Does a cavity raise or lower the ionisation energy of sodium in QED Hartree-Fock, and which parameters matter?

I put a sodium atom into one lossless cavity mode of volume V = 10 nm³ and photon energy ħω = 2 eV. I describe it by QED Hartree-Fock, that is, by one Slater determinant times a coherent state of the mode. Which way does the ionisation energy move, and by how much?

I would also like to predict what happens if I shrink the cavity, retune it, move the atom (Na⁺ is charged, so its dipole depends on the origin), add more atoms, add a second polarisation, enlarge the valence orbital, or keep the freed electron in the cavity.

Answer

If the freed electron leaves the mode, the ionisation energy goes down, by 16.6 meV for the model atom specified below. The reason is that the cavity adds to each state an energy proportional to the variance of its dipole, and the atom has a larger variance than the ion.

The energy

Take fixed nuclei, nonrelativistic electrons of mass m and charge −e, the dipole approximation and SI units. The mode is polarised along z, with a coupling λ = 1/√(ε₀V) that is uniform over the matter. Let d be λ times the z component of the total dipole of electrons and nuclei. In the length gauge,

H = Hₑ + ½P² + ½(ωQ − d)².  (1)

Here Hₑ is the Hamiltonian of the matter alone, and the mode variables obey [Q, P] = iħ.

A coherent state has adjustable means ⟨Q⟩ and ⟨P⟩, and fixed variances ħ/(2ω) for Q and ħω/2 for P. In a product state Q and d are uncorrelated, so

⟨H⟩ = ⟨Hₑ⟩ + ½ħω + ½⟨P⟩² + ½(ω⟨Q⟩ − ⟨d⟩)² + ½⟨(d − ⟨d⟩)²⟩.

The best coherent state has ⟨P⟩ = 0 and ω⟨Q⟩ = ⟨d⟩. What remains to be minimised over determinants is

E = ⟨Hₑ⟩ + ½⟨(d − ⟨d⟩)²⟩ + ½ħω.  (2)

Acting on a determinant, d − ⟨d⟩ produces orthonormal single excitations from occupied spin orbitals i to virtual ones a, with amplitudes −eλ⟨a|z|i⟩. In a complete basis the middle term of (2) is therefore κS, with

κ = e²λ²/2 = e²/(2ε₀V),

S = Σᵢ Σₐ |⟨a|z|i⟩|² = Σᵢ ⟨i|z²|i⟩ − Σᵢ Σⱼ |⟨j|z|i⟩|².  (3)

The second form follows from completeness, with i and j both running over the occupied spin orbitals.

The starting value

Define I = E(Na⁺) − E(Na), with the freed electron at rest outside the mode, and let ΔI be its change from λ = 0. The zero-point energy cancels in I.

Work to first order in κ. The Hartree-Fock energy is stationary in the orbitals, so their response to the cavity enters at order κ², and S can be evaluated with the cavity-free orbitals. Assume also that atom and ion share the same 1s²2s²2p⁶ core.

Adding the valence spin orbital v to this core increases S by

D = ⟨v|z²|v⟩ − ⟨v|z|v⟩² − 2 Σⱼ |⟨j|z|v⟩|²,

where j runs over the core. For v = 3s the mean of z vanishes, and z connects v to a single core orbital, the 2p orbital along z with the same spin. The angular integrals give

ΔI = −κD,  D = ⅓⟨r²⟩ − ⅔ρ².  (4)

Here ⟨r²⟩ belongs to the 3s orbital, and ρ = ∫R₃ₛR₂ₚ r³ dr is an integral over the normalised radial functions. The first term of D is the spread of the valence electron, and the second is the reduction due to the Pauli principle. A valence orbital much larger than the core should make the first term dominate, so we expect ΔI < 0.

For numbers, replace the Hartree-Fock orbitals by a model with radial functions rⁿ⁻¹ exp(−ζr), where n is the principal quantum number. The assumed exponents, in units of the inverse Bohr radius 1/a₀, are 11 for 1s, 3.4 for 2s and 2p, and 0.85 for 3s. The s functions are orthogonalised in the order 1s, 2s, 3s, and all are normalised. The atomic numbers below belong to this model:

⅓⟨r²⟩ = 6.54 a₀²,  ⅔ρ² = 0.00406 a₀²,

S(Na⁺) = 1.03 a₀²,  S(Na) = 7.56 a₀²,  D = 6.53 a₀².

The Pauli term is less than one percent of the spread. With κ = 0.905 eV/nm², equation (4) gives ΔI = −16.6 meV.

1. Halve the mode volume

The orbitals in (4) do not depend on the cavity, and κ is proportional to 1/V. The lowering should double. The calculation gives κ = 1.81 eV/nm² and ΔI = −33.1 meV.

2. Double the frequency

At fixed V, the frequency appears in (2) through ½ħω alone. It affects neither the minimising orbitals nor I, at any κ, so the product state shows no resonance with an atomic transition. The zero-point energy rises from 1 eV to 2 eV for atom and ion alike, and ΔI stays at −16.6 meV.

If you instead hold the vacuum field √(ħω/(2ε₀V)) fixed, doubling ω requires doubling V. The shift then halves, to −8.28 meV.

3. Move the atom away from the origin

A displacement ℓ along z adds the constant λqℓ to d, where q is the total charge. A constant does not change a variance, so nothing should happen to I, even though the ion has q = e.

For the ion, the coherent state absorbs the constant by moving ⟨Q⟩ by eλℓ/ω. Had you kept ⟨Q⟩ = 0, the ion would acquire the extra energy ½⟨d⟩² = κℓ², which is 905 meV for ℓ = 1 nm. Minimising over the coherent state removes all of it, and ΔI remains −16.6 meV.

4. Add more atoms

Assume that the atoms are so far apart that they neither overlap nor polarise one another, even after one of them is ionised. Matrix elements of z between different atoms then vanish, and S in (3) is a sum over the atoms. Ionising one atom changes its own term and leaves the others alone, so we expect no collective enhancement.

For 10 atoms the total cavity term κS is 191.6 meV before one of them is ionised and 175.0 meV afterwards. The change is again −16.6 meV.

5. Add a second polarisation

Both Na and Na⁺ are spherical here, so rotating the polarisation changes nothing. A second mode of the same volume, polarised along x, adds its own oscillator terms to (1) and hence its own variance to (2). By symmetry that variance equals the first, and the shift doubles to −33.1 meV.

6. Enlarge the valence orbital

Divide the 3s exponent by 1.25 and keep the core fixed. Since D is dominated by ⟨r²⟩, it should grow as the square of the length scale, by a factor of 1.56. This predicts ΔI ≈ −25.9 meV.

Repeating the orthogonalisation and the integrals gives D = 10.1 a₀² and ΔI = −25.7 meV, within two percent of the prediction.

7. Keep the freed electron in the mode

This changes the final state. By the additivity of case 4, a distant electron contributes its own variance term, and no nucleus limits its spread. We therefore expect a positive contribution that can reverse the sign of ΔI.

A wave packet of variance σ² along z has a kinetic energy of at least ħ²/(8mσ²), a bound that a Gaussian attains. Spreading along x and y costs no cavity energy. Minimising ħ²/(8mσ²) + κσ² over σ gives ½ħΩ, with Ω = √(2κ/m), so

ΔI = ½ħΩ − κD.

The first term scales as √κ and dominates at weak coupling. In your cavity ½ħΩ = 186 meV, and the shift becomes +169 meV.

How does the shift depend on the mode volume for the two fates of the freed electron? The plot shows ΔI against V for the model atom with D = 6.53 a₀², and in the product state neither curve depends on ω. Over the range shown, the cavity lowers the ionisation energy if the electron leaves, by an amount proportional to 1/V, and raises it if the electron stays, by a larger amount that fades more slowly because ½ħΩ falls only as 1/√V.

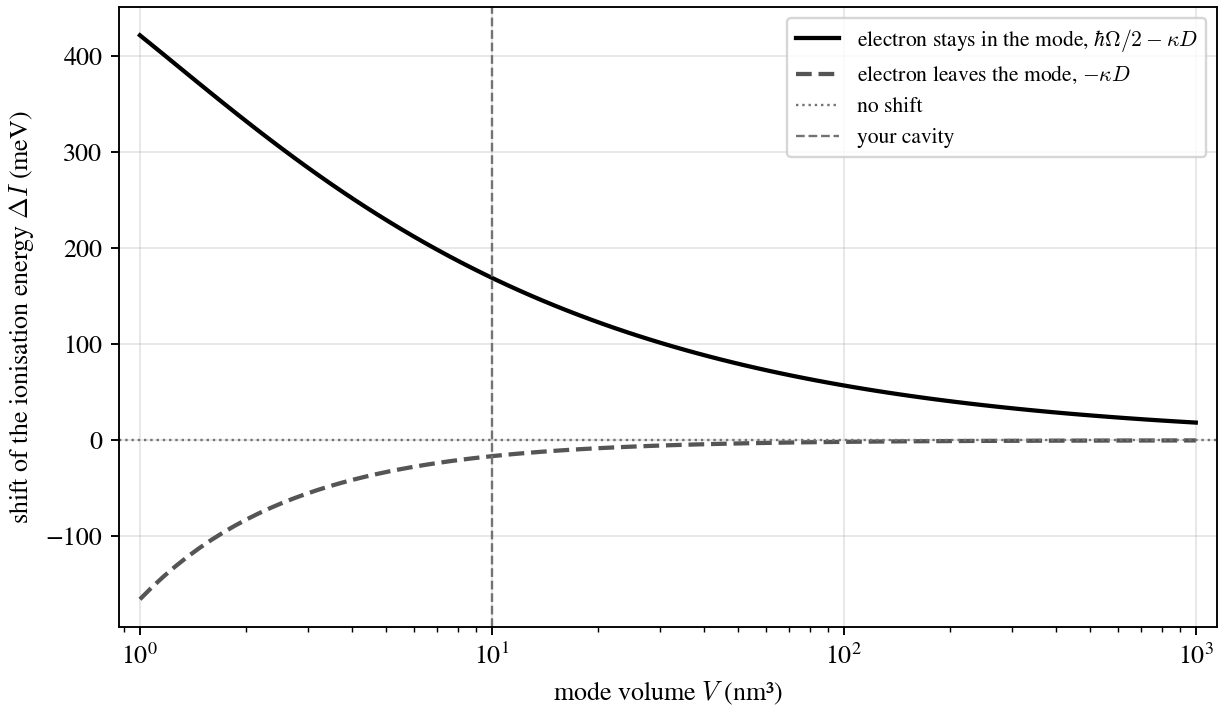

For the lone electron, (1) can also be solved without the product restriction. With y = z√m, the potential is ½(ωQ + Ωy)², which has one free direction and one oscillator of frequency √(ω² + Ω²). The bottom of the spectrum lies above ½ħω by

½ħ[√(ω² + Ω²) − ω].

This is 17.1 meV at your frequency and 8.60 meV at twice that frequency. Both values lie below ½ħΩ, because correlating Q with z lowers the energy. The size of the shift in case 7 and the frequency independence in case 2 are thus properties of the determinant times a coherent state, and do not carry over to the Hamiltonian (1) in general.